# Choosing the RF pulse length for a pair of ENDOR lines

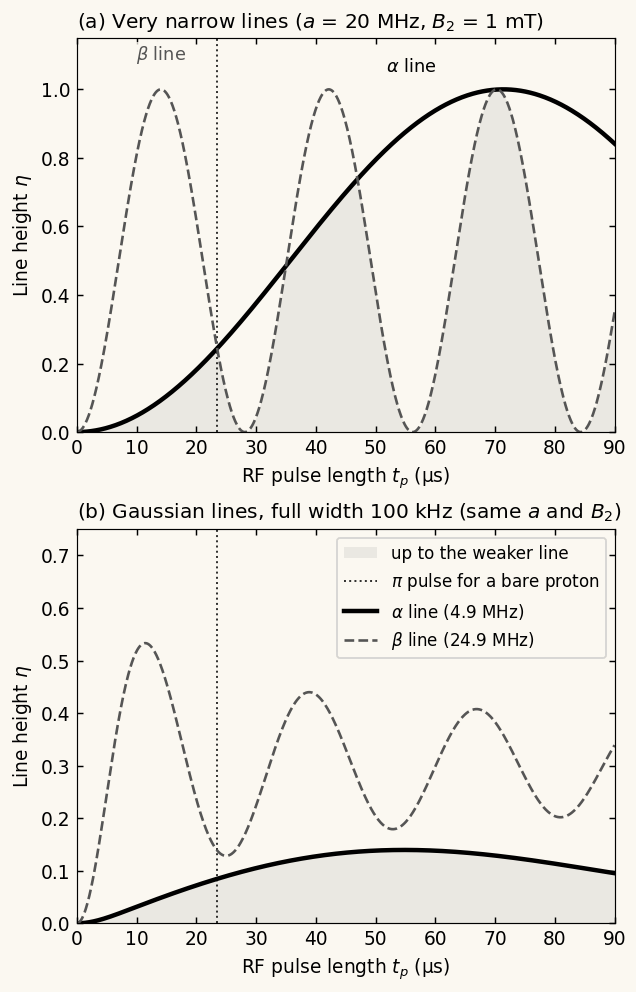

A proton coupled to an electron spin gives two ENDOR lines, α and β, one for each electron spin state. A radio-frequency (RF) pulse flips the proton, and the line height $\eta$ is the resulting fractional change of the electron echo. The curves are calculated for a model proton with isotropic coupling $a$, without relaxation. Each pulse is tuned to the centre of one line.

**1. Your lines are very narrow. Which is the shortest pulse that makes them equally high?**

Go to the first crossing in panel (a) after zero. It lies on the dotted line, at about 23.5 µs, where a bare proton would turn by 180°. The α line has turned by less than this and the β line by more, by the same angle, so the heights agree. Read that height: it is the price of choosing the first crossing.

**2. You can now use up to 90 µs. Where are both narrow lines strongest, and would that work for any coupling?**

Choose the highest point of the grey area, near 70 µs. The α line has just made its first half-turn there. Count the half-turns of the β line: each full rise or fall of the dashed curve is one.

The legend predicts your count. The electron's field at the proton tilts along with the applied field, so the RF field felt by the proton is proportional to the line's frequency. The turning rates therefore have the ratio $24.9/4.9\approx5.1$. Close to an odd number, both lines peak together. A coupling that made the ratio 4 would leave the β line at zero when the α line peaked.

**3. Your lines are 100 kHz wide. Which pulse gives the highest α line?**

In panel (b) the solid curve peaks near 55 µs, earlier and much lower than in (a). A half-turn in 71 µs means a turning rate of $1/(2\times71\ \text{µs})\approx7$ kHz, far less than the linewidth. Most protons in the line are therefore off resonance. They turn faster but flip less completely, which lowers the maximum and brings it forward.

**4. Your amplifier allows at most 28 µs, and you don't know whether the lines are narrow or 100 kHz wide. Should you use the full length?**

Compare the dashed curves at 28 µs. In (b) the β line is still higher than the α line; in (a) it has disappeared, having made a full turn. A missing line could then be mistaken for a missing proton.

Set the pulse to the dotted line instead. If the lines are broad, the α height falls only from about 0.10 to 0.085. If they are narrow, you recover the β line at the height you read in question 1. A small loss in one case insures you against a total loss in the other.